# How a fast hole-spin gate responds to its controls

## The question

Model a Ge hole qubit as an isolated two-level system with Zeeman splitting $u_z$, in which a gate voltage produces a transverse field $u_x$. With $\hbar=1$ both are angular frequencies. The gate time $T$ is cut into $N$ slices of length $\Delta t$, and in slice $j$ the Hamiltonian is constant:

$$H^{(j)}=u_{xj}H_x+u_{zj}H_z,\qquad H_k=\tfrac12\sigma_k .$$

The slice propagator is $U_j=\exp(-iH^{(j)}\Delta t)$ and the gate is $U=U_N\cdots U_1$. Its fidelity to a target $V\in SU(2)$ is

$$F=\tfrac14|g|^2,\qquad g=\mathrm{Tr}(V^\dagger U).$$

The reference pulse samples a carrier at the midpoints $t_j=(j-\tfrac12)\Delta t$:

$$u_{zj}=\omega,\qquad u_{xj}=\frac{2\Omega}{s}\cos(\omega t_j+\varphi),\qquad s=\frac{\sin(\omega\Delta t/2)}{\omega\Delta t/2}.$$

The factor $s$ makes the Fourier component of this staircase at $\omega$ equal to $2\Omega\cos(\omega t+\varphi)$. The time $T=\pi/\Omega$ spans a whole number $n$ of Larmor periods, so the drive strength is $\epsilon=\Omega/\omega=1/(2n)$. The target is the $\pi$ rotation $V=-i(\sigma_x\cos\varphi+\sigma_y\sin\varphi)$.

Take an assumed Larmor frequency $\omega/2\pi$ of 100 MHz, $n$ = 2, and 16 slices per period. The model gate then lasts 20 ns, its nominal Rabi frequency $\Omega/2\pi$ is 25 MHz, and the carrier amplitude $2\Omega$ is half the splitting.

Starting from $\varphi=0$, in which direction and by how much does $F$ move under each change?

- **(a)** The splitting becomes $(1+\eta)\omega$, with the waveform fixed.
- **(b)** The drive amplitude is multiplied by $1+a$.
- **(c)** The carrier phase moves by $\delta\varphi$, with the target fixed.
- **(d)** Change (a) is applied to the gate with $\varphi=\pi/2$, whose target is $-i\sigma_y$.

## The gradient

Each change is a set of increments $\delta u_{kj}$, so its linear response follows from the gradient of $F$ at the starting gate, which has $\varphi=0$ for (a)–(c) and $\varphi=\pi/2$ for (d). Duhamel's formula for the derivative of an exponential gives

$$\frac{\partial U_j}{\partial u_{kj}}=-i\Delta t\,\bar H_{kj}U_j,\qquad \bar H_{kj}=\frac1{\Delta t}\int_0^{\Delta t}e^{-iH^{(j)}\tau}H_k\,e^{iH^{(j)}\tau}\,d\tau .$$

The integrand is $H_k$ rotated about the field of the slice by the angle $b_j\tau$, where $b_j=(u_{xj}^2+u_{zj}^2)^{1/2}$. With $\beta_j=b_j\Delta t$ and $L_jA=-i[H^{(j)},A]/b_j$, the average of Rodrigues' rotation formula is

$$\bar H_{kj}=H_k+\frac{1-\cos\beta_j}{\beta_j}L_jH_k+\Big(1-\frac{\sin\beta_j}{\beta_j}\Big)L_j^2H_k . \tag{1}$$

Define $X_j=U_j\cdots U_1$ and $B_j=V^\dagger U_N\cdots U_{j+1}$. Since $dF=\tfrac12\mathrm{Re}(g^*dg)$ and $\mathrm{Re}(-iz)=\mathrm{Im}\,z$,

$$\frac{\partial F}{\partial u_{kj}}=\frac{\Delta t}{2}\,\mathrm{Im}\big\{g^*\,\mathrm{Tr}[B_j\bar H_{kj}X_j]\big\}
=\frac{\Delta t}{2}\,\mathrm{Im}\big\{g^*\,\mathrm{Tr}[B_jH_kX_j]\big\}+O(\Delta t^2). \tag{2}$$

This is the gradient of gradient ascent pulse engineering (GRAPE). The first form holds for any slice length. The second follows from (1) for $\beta_j\ll1$. A forward sweep $X_j=U_jX_{j-1}$ from $X_0=1$ and a backward sweep $B_{j-1}=B_jU_j$ from $B_N=V^\dagger$ supply the gradient for all slices.

To read off signs, define an error vector $\mathbf e$ of length $\theta$ and a control direction $\mathbf h_{kj}$ by

$$V^\dagger U=\pm e^{-i\mathbf e\cdot\boldsymbol\sigma/2},\qquad X_j^\dagger\bar H_{kj}X_j=\tfrac12\mathbf h_{kj}\cdot\boldsymbol\sigma .$$

Then $g=\pm2\cos(\theta/2)$ and $F=\cos^2(\theta/2)$. Because $B_j=V^\dagger UX_j^\dagger$, the first trace in (2) is $\mp i\sin(\theta/2)\,\mathbf e\cdot\mathbf h_{kj}/\theta$, and

$$\frac{\partial F}{\partial u_{kj}}=-\frac{\Delta t}{2}\,\frac{\sin\theta}{\theta}\,\mathbf e\cdot\mathbf h_{kj}. \tag{3}$$

To first order, a change of controls adds the rotation vector $\mathbf d=\Delta t\sum_{kj}\mathbf h_{kj}\,\delta u_{kj}$. To second order in $\mathbf e$ and $\mathbf d$ together, $F=1-|\mathbf e+\mathbf d|^2/4$, so

$$\Delta F\simeq-\tfrac12\,\mathbf e\cdot\mathbf d-\tfrac14|\mathbf d|^2. \tag{4}$$

A small change raises the fidelity if its rotation opposes the existing error.

## Prediction by reasoning

The estimates keep the carrier of the staircase, drop its higher harmonics, and take $\epsilon$ and $|\mathbf d|$ as small. In the frame turned about $z$ by $\chi=\omega t+\varphi$, the target is $-i\sigma_x$ and

$$H_{\rm rot}=\frac\Omega2\sigma_x+\frac\Omega2(\sigma_x\cos2\chi-\sigma_y\sin2\chi).$$

Vectors now refer to the axes of this frame at $t=0$. Under the ideal rotation generated by the first term, fields along $x$, $y$ and $z$ have the control directions

$$(1,0,0),\qquad(0,\cos\Omega t,-\sin\Omega t),\qquad(0,\sin\Omega t,\cos\Omega t).$$

Their integrals over the gate are $\pi\hat{\mathbf x}/\Omega$, $-2\hat{\mathbf z}/\Omega$ and $2\hat{\mathbf y}/\Omega$.

The second, counter-rotating term of $H_{\rm rot}$ equals $\dot K$, with

$$K=\frac\epsilon4(\sigma_x\sin2\chi+\sigma_y\cos2\chi).$$

Writing the state as $e^{-iK}\psi'$ removes this term and leaves two corrections of first order in $\epsilon$. One, $i[K,\Omega\sigma_x/2]$, oscillates at $2\omega$ and integrates to order $\epsilon^2$. The other is constant:

$$\frac i2[K,\dot K]=\frac{\epsilon\Omega}{4}\,\frac{\sigma_z}{2}.$$

This Bloch–Siegert shift of the splitting contributes $(\epsilon\Omega/4)(2/\Omega)\,\hat{\mathbf y}=(\epsilon/2)\,\hat{\mathbf y}$ to $\mathbf e$.

The transformation also puts $e^{iK(0)}$ at the start of the gate and $e^{-iK(T)}$ at its end, with $K(T)=K(0)$. The $\pi$ rotation between them preserves $\sigma_x$ and reverses $\sigma_y$. The $x$ parts therefore cancel, and the $y$ parts add to $-\epsilon\cos2\varphi\,\hat{\mathbf y}$. In total,

$$\mathbf e\simeq\epsilon\left(\tfrac12-\cos2\varphi\right)\hat{\mathbf y}. \tag{5}$$

The reference infidelity is thus $\epsilon^2/16$ at $\varphi=0$ and $9\epsilon^2/16$ at $\varphi=\pi/2$.

**(a) Splitting.** At $\varphi=0$ the end contribution outweighs the Bloch–Siegert shift, and $\mathbf e=-(\epsilon/2)\hat{\mathbf y}$. Equation (3) gives the estimate $\partial F/\partial u_{zj}\simeq(\epsilon\Delta t/4)\sin\Omega t_j$, which is positive in every slice. With $\mathbf d=(2\eta/\epsilon)\hat{\mathbf y}$,

$$\Delta F\simeq\frac\eta2-\frac{\eta^2}{\epsilon^2}.$$

A slightly larger splitting improves the gate. The slope is independent of $\epsilon$ at this order, while the range of gain, $0<\eta<\epsilon^2/2$, widens with stronger drive.

**(b) Amplitude.** The added field $a\Omega$ along $x$ gives $\mathbf d=\pi a\,\hat{\mathbf x}$, perpendicular to $\mathbf e$. The slope vanishes at first order in $\epsilon$, and either sign of $a$ costs fidelity: $\Delta F\simeq-\pi^2a^2/4$.

**(c) Phase.** The added field $\Omega\,\delta\varphi$ along $y$ gives $\mathbf d=-2\,\delta\varphi\,\hat{\mathbf z}$, so $\Delta F\simeq-(\delta\varphi)^2$. Here a symmetry removes the slope at every order in $\epsilon$. Reversing $\delta\varphi$ reverses the order of the slices. Each $U_j$ is a symmetric matrix, so $U$ becomes $U^{\mathsf T}$. Since $V=-i\sigma_x$ is symmetric too, $F$ is even in $\delta\varphi$.

**(d) Splitting at $\varphi=\pi/2$.** The two contributions to (5) now add, giving $\mathbf e=(3\epsilon/2)\hat{\mathbf y}$. With the same $\mathbf d$ as in (a),

$$\Delta F\simeq-\frac{3\eta}2-\frac{\eta^2}{\epsilon^2}.$$

The slope is reversed and three times as steep.

## Calculation

Multiplying the 32 laboratory-frame propagators gives $1-F$ = 0.00406 at $\varphi=0$ and 0.0377 at $\varphi=\pi/2$. The estimates from (5) are 0.00391 and 0.0352.

Summing the first form of (2) over the slices, with $\bar H_{kj}$ from (1), gives $\partial F/\partial\eta$ = 0.515 in case (a) and −1.49 in case (d), against the predicted $1/2$ and $-3/2$. The amplitude slope is $\partial F/\partial a$ = 0.0013.

The table lists $10^3\,\Delta F$ from the estimate (4), from the gradient (2) times the increments, and from the full product of the changed propagators.

| Change | Estimate | Gradient | Full product |
|---|---|---|---|
| (a) $\eta$ = +0.01 | 3.40 | 5.15 | 3.51 |
| (a) $\eta$ = −0.01 | -6.60 | -5.15 | -6.77 |
| (b) $a$ = +0.03 | -2.22 | 0.04 | -2.15 |
| (b) $a$ = −0.03 | -2.22 | -0.04 | -2.23 |
| (c) $\delta\varphi$ = ±0.05 rad | -2.50 | 0 | -2.57 |
| (d) $\eta$ = +0.01 | -16.60 | -14.86 | -16.22 |
| (d) $\eta$ = −0.01 | 13.40 | 14.86 | 13.46 |

Every estimate has the sign of the full result and lies within a tenth of it. In (a) and (d) the gradient fixes the sign. In (b) and (c) it supplies less than a tenth of the change, and the loss is set by the quadratic term of (4).

For the gate with $\varphi=0$, the estimate places the best splitting at $\eta=\epsilon^2/4$ = 0.0156, where $\mathbf d=-\mathbf e$. The full product there gives $1-F$ = 3.8 × 10⁻⁵, more than twenty times below the reference value. The opposite choice, $\eta=-\epsilon^2/4$, cancels the Bloch–Siegert shift but moves against the gradient. It doubles the error vector and raises the infidelity about fourfold, to 0.0160.

The infidelity $1-F$ is plotted against $\eta$ for both carrier phases, from the full product and from the estimates (4) and (5), with the waveform fixed at $\epsilon$ = 0.25 and 16 slices per period. The reference pulses, at $\eta=0$, lie on slopes of opposite sign, so a slightly larger splitting helps the gate with $\varphi=0$ and harms the one with $\varphi=\pi/2$. The full product has its minima near the estimated ones, $\eta=\epsilon^2/4$ for $\varphi=0$ and $\eta=-3\epsilon^2/4$ for $\varphi=\pi/2$.

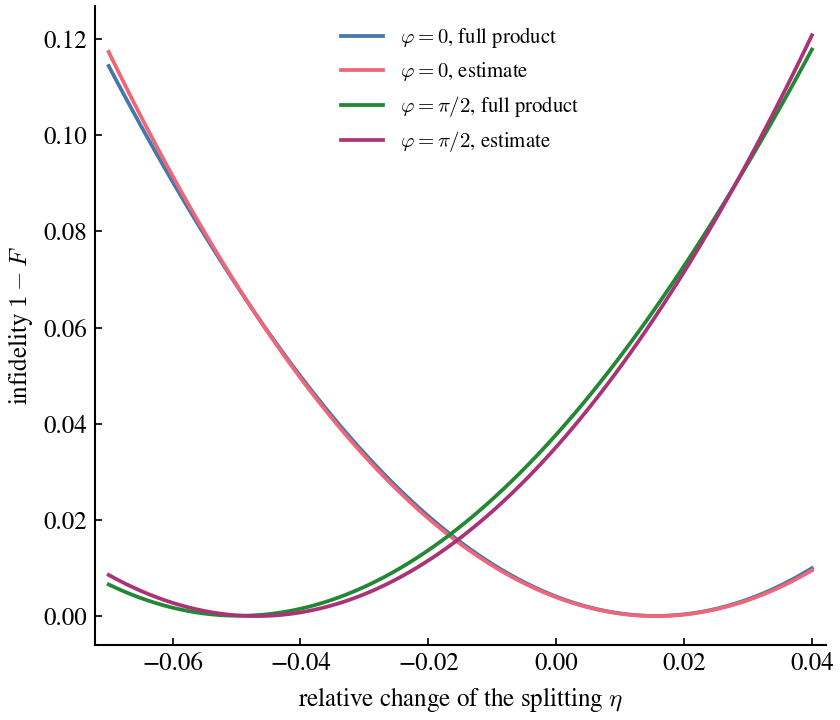

